## Closed form of the decoupling operator in a static magnetic field?

**Question.** For a Dirac particle in a static magnetic field, with no scalar potential, I want the operator $X$ that produces the lower two components of a positive-energy state from the upper two. Can $X$, the renormalisation $R$ and the two-component Hamiltonian be written in closed form? The equation for $X$ is quadratic, so what does its second root describe? I would like to use the result for the Landau levels of an isotropic massive Dirac model with the band gap of PbTe.

---

**Answer.** Yes. With no scalar potential, the Hamiltonian contains a single nontrivial two-component operator, $c\,\boldsymbol\sigma\cdot\boldsymbol\pi$. The operators $X$, $R$ and the transformed Hamiltonian are all functions of it.

### Premises and conventions

I use SI units, a signed charge $q$, a mass $m>0$ and the kinetic momentum $\boldsymbol\pi=\mathbf p-q\mathbf A(\mathbf r)$. The vector potential is smooth and static, $\mathbf B=\nabla\times\mathbf A$, and $V=0$. In the standard representation

$$
H=\begin{pmatrix} mc^2 & Q\\ Q & -mc^2\end{pmatrix},\qquad Q=c\,\boldsymbol\sigma\cdot\boldsymbol\pi .
$$

$Q$ is taken as a self-adjoint operator on two-component wave functions, so functions of $Q$ are defined by the spectral theorem and commute with one another. Products containing $Q$ are read on its domain. $H$ includes the rest energy; the two-component Hamiltonian $h_+$ is measured from $+mc^2$.

### Step 1: the square of $Q$

The components of $\boldsymbol\pi$ satisfy

$$
[\pi_i,\pi_j]=-q[p_i,A_j]-q[A_i,p_j]=i\hbar q(\partial_iA_j-\partial_jA_i)=i\hbar q\,\epsilon_{ijk}B_k .
$$

With $\sigma_i\sigma_j=\delta_{ij}+i\epsilon_{ijk}\sigma_k$ and $\epsilon_{ijk}\epsilon_{ijl}=2\delta_{kl}$,

$$
(\boldsymbol\sigma\cdot\boldsymbol\pi)^2=\boldsymbol\pi^2+\tfrac{i}{2}\epsilon_{ijk}\sigma_k[\pi_i,\pi_j]=\boldsymbol\pi^2-q\hbar\,\boldsymbol\sigma\cdot\mathbf B .
$$

The off-diagonal blocks of $H^2$ cancel, and both diagonal blocks equal $m^2c^4+Q^2$. Define its positive square root

$$
\mathcal E=\sqrt{m^2c^4+Q^2}=\sqrt{m^2c^4+c^2\boldsymbol\pi^2-q\hbar c^2\,\boldsymbol\sigma\cdot\mathbf B}.
$$

Since $Q^2\ge0$, we have $\mathcal E\ge mc^2$. The field may be nonuniform: $\boldsymbol\pi^2$ and $\boldsymbol\sigma\cdot\mathbf B$ need not commute, but $\mathcal E$ is a function of $Q$ and commutes with $Q$.

### Step 2: the equation for $X$

Look for a subspace of states $(\varphi,X\varphi)$ that $H$ maps into itself. The action of $H$ is

$$
H\begin{pmatrix}\varphi\\X\varphi\end{pmatrix}=\begin{pmatrix}(mc^2+QX)\varphi\\(Q-mc^2X)\varphi\end{pmatrix}.
$$

The new lower component must be $X$ times the new upper one, so $Q-mc^2X=X(mc^2+QX)$, or

$$
XQX+2mc^2X-Q=0 .
$$

Try $X=f(Q)$. For a spectral value $k$ of $Q$, with $\varepsilon_k=\sqrt{m^2c^4+k^2}$, this becomes $kf^2+2mc^2f-k=0$. For $k\neq0$ the roots are

$$
f_\pm(k)=\frac{-mc^2\pm\varepsilon_k}{k},\qquad
f_+(k)=\frac{k}{\varepsilon_k+mc^2},\qquad
f_-(k)=-\frac{k}{\varepsilon_k-mc^2},
$$

where the last two forms use $k^2=(\varepsilon_k-mc^2)(\varepsilon_k+mc^2)$. The upper component of $H(\varphi,X\varphi)$ shows the energy of each root: $mc^2+kf_\pm=\pm\varepsilon_k$. At $k=0$ the equation leaves $f=0$, which is the value of $f_+$ there. Taking $f_+$ on the whole spectrum gives

$$
\boxed{X=\frac{c\,\boldsymbol\sigma\cdot\boldsymbol\pi}{\mathcal E+mc^2}}
$$

The quotient is unambiguous because numerator and denominator commute. Moreover $X^\dagger=X$, and

$$
X^2=\frac{\mathcal E-mc^2}{\mathcal E+mc^2},
$$

so $X$ is bounded, with norm at most 1.

### Step 3: renormalisation and block diagonalisation

The squared norm of $(\varphi,X\varphi)$ is $\langle\varphi|(1+X^2)\varphi\rangle$. Norms are preserved if $\varphi=Ru$ with

$$
\boxed{R=(1+X^2)^{-1/2}=\sqrt{\frac{\mathcal E+mc^2}{2\mathcal E}}}
$$

Now put

$$
W=\begin{pmatrix}R&-XR\\XR&R\end{pmatrix}.
$$

The diagonal blocks of $W^\dagger W$ and of $WW^\dagger$ are $R^2(1+X^2)=1$. Their off-diagonal blocks vanish because $X$ and $R$ commute. Hence $W$ is unitary.

The upper-left block of $W^\dagger HW$ is

$$
R^2\left[mc^2(1-X^2)+2QX\right]
=\frac{\mathcal E+mc^2}{2\mathcal E}\cdot\frac{2m^2c^4+2Q^2}{\mathcal E+mc^2}
=\mathcal E .
$$

The lower-right block is the negative of this expression. Each off-diagonal block is $-R^2(XQX+2mc^2X-Q)=0$. Therefore

$$
W^\dagger HW=\begin{pmatrix}\mathcal E&0\\0&-\mathcal E\end{pmatrix},\qquad
\boxed{h_+=\mathcal E-mc^2}
$$

Every positive-energy state has the form $W(u,0)=(Ru,XRu)$, so its lower component is $X$ times its upper one. Since $R^2=\tfrac12(1+mc^2/\mathcal E)\ge\tfrac12$, $R$ is invertible and $\varphi=Ru$ runs through the whole two-component space. This fixes $X$ uniquely for the positive-energy subspace.

For a free particle, set $\mathbf A=0$:

$$
X=\frac{c\,\boldsymbol\sigma\cdot\mathbf p}{\mathcal E+mc^2},\qquad h_+=\sqrt{m^2c^4+c^2\mathbf p^2}-mc^2 .
$$

### Step 4: the second root

The negative-energy states are $W(0,u)=(-XRu,Ru)$. Where $Q$ has no kernel, their lower component follows from the upper one through

$$
X_-=-X^{-1}=-\frac{c\,\boldsymbol\sigma\cdot\boldsymbol\pi}{\mathcal E-mc^2},
$$

which is the root $f_-$, with energy $-\mathcal E$. If $Qu=0$, then $Xu=0$, and the negative-energy state is $(0,u)$. No operator acting on its vanishing upper component can produce $u$, so $X_-$ does not exist on the kernel of $Q$. The positive root has no such gap.

### Step 5: picture change

An operator must be transformed with the same $W$ as the Hamiltonian. For $\beta=\mathrm{diag}(1,-1)$ the positive-energy block is

$$
\beta_+=R(1-X^2)R=\frac{mc^2}{\mathcal E},
$$

whereas its untransformed upper-left block is 1. The projector on the lower components is $(1-\beta)/2$, so their weight in a positive-energy state is represented by

$$
P_+=\frac{\mathcal E-mc^2}{2\mathcal E}.
$$

### Step 6: a uniform field

Let $\mathbf B=B\hat{\mathbf z}$ with $B>0$, $\mathbf A=(0,Bx,0)$ and $s=\mathrm{sgn}\,q$. Then $\pi_z=p_z$ commutes with $\pi_x$ and $\pi_y$. Define

$$
a=\frac{\pi_x+is\pi_y}{\sqrt{2|q|\hbar B}} .
$$

From $[\pi_x,\pi_y]=i\hbar qB$ it follows that $[a,a^\dagger]=1$ and

$$
\pi_x^2+\pi_y^2=|q|\hbar B\,(2a^\dagger a+1).
$$

The functions

$$
g_\kappa=\exp\left(i\kappa y+s\kappa x-\frac{|q|Bx^2}{2\hbar}\right)
$$

satisfy $ag_\kappa=0$, and superpositions over $\kappa$ are normalisable in the plane. The oscillator algebra then gives $a^\dagger a$ the eigenvalues $N=0,1,2,\dots$. Adding the spin term,

$$
(\boldsymbol\sigma\cdot\boldsymbol\pi)^2=p_z^2+|q|\hbar B\,(2N+1-s\sigma_z)=p_z^2+2n|q|\hbar B,\qquad n=N+\frac{1-s\sigma_z}{2}.
$$

So $\mathcal E$ has the values

$$
\boxed{E_n=\sqrt{m^2c^4+c^2p_z^2+2n|q|\hbar c^2B},\qquad n=0,1,2,\dots}
$$

The level $n=0$ has the single spin state $\sigma_z=s$. Each $n\ge1$ has two: $N=n$ with $\sigma_z=s$, and $N=n-1$ with $\sigma_z=-s$. The orbital degeneracy labelled by $\kappa$ comes on top of this.

### Numerical illustration: a Dirac model with the gap of PbTe

The algebra above used $m$ and $c$ as parameters. The isotropic massive Dirac model replaces $c$ by a band velocity $v$ and $mc^2$ by half the gap, $\Delta=E_g/2$. Here $\mathbf p$ is the envelope momentum measured from the band extremum, $\boldsymbol\sigma$ acts on the twofold degeneracy of each band, $q=-e$, and energies are counted from midgap.

The inputs are:

- $E_g=$ 0.19 eV for PbTe at low temperature (compiled value, arXiv:2302.06325), hence $\Delta=$ 95 meV;
- an assumed isotropic velocity $v=$ 6 × 10⁵ m/s;
- a field $B=$ 10 T, with $p_z=0$.

The model's band-edge mass is $m=\Delta/v^2=$ 0.0464 $m_e$, and its cyclotron energy is $\hbar\omega_c=\hbar eB/m=$ 24.9 meV.

For $n\ge1$, use the basis $(|N=n-1\rangle\!\uparrow,\ |N=n\rangle\!\downarrow)$. Since $s=-1$, the operator $\pi_x-i\pi_y$ equals $\sqrt{2e\hbar B}\,a$, and

$$
Q_n=v\sqrt{2ne\hbar B}\begin{pmatrix}0&1\\1&0\end{pmatrix},\qquad X_n=\frac{Q_n}{E_n+\Delta}.
$$

For $n=1$ the energy is $E_1=$ 117 meV. The off-diagonal element of $X_1$ is 0.324, and $R_1=$ 0.951 times the unit matrix.

The energies from the conduction-band edge, the values linear in $B$, and the lower-component weights are:

| $n$ | $E_n-\Delta$ (meV) | $n\hbar\omega_c$ (meV) | $(E_n-\Delta)/(2E_n)$ |
|---|---|---|---|
| 0 | 0 | 0 | 0 |
| 1 | 22.3 | 24.9 | 0.0951 |
| 2 | 41.0 | 49.9 | 0.151 |
| 3 | 57.5 | 74.8 | 0.188 |

The second column lies below the third for each $n\ge1$, because

$$
E_n-\Delta=\frac{2ne\hbar v^2B}{E_n+\Delta}=n\hbar\omega_c\,\frac{2\Delta}{E_n+\Delta}<n\hbar\omega_c .
$$

At $p_z=0$ the $n=0$ states are annihilated by $Q$. Their energies are $+\Delta$ and $-\Delta$, so their separation stays at $E_g$ for every $B>0$ in this model. The state at $-\Delta$ has no upper component: it is the one that the second root cannot describe. The Landau energies and weights in the table belong to the model with the assumed velocity.

The energy $E_n-\Delta$ from the conduction-band edge is plotted against $B$ for $n=1,2,3$, together with the linear values $n\hbar\omega_c$, at $p_z=0$ with $E_g=$ 0.19 eV and $v=$ 6 × 10⁵ m/s held fixed. Each level follows its straight line at low field and then bends below it. At a given field the shortfall grows with $n$.

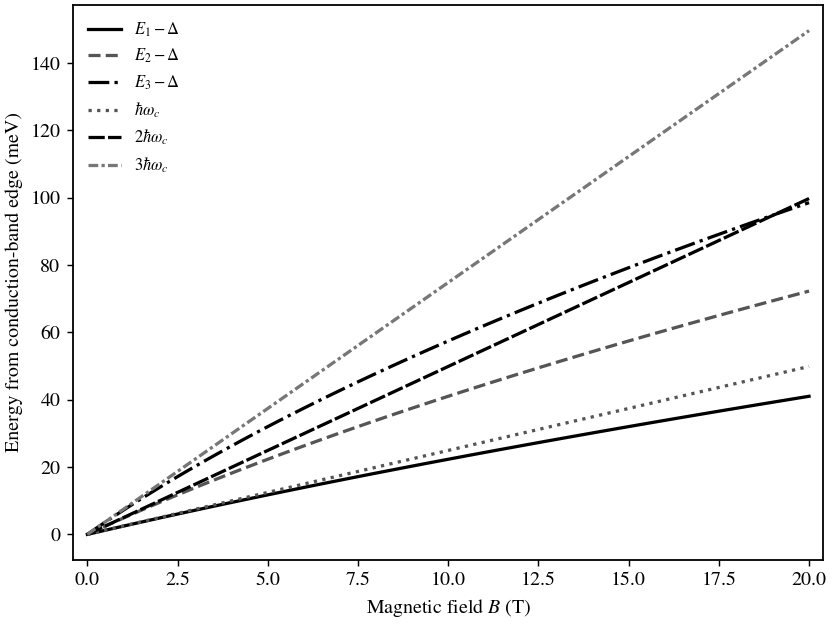

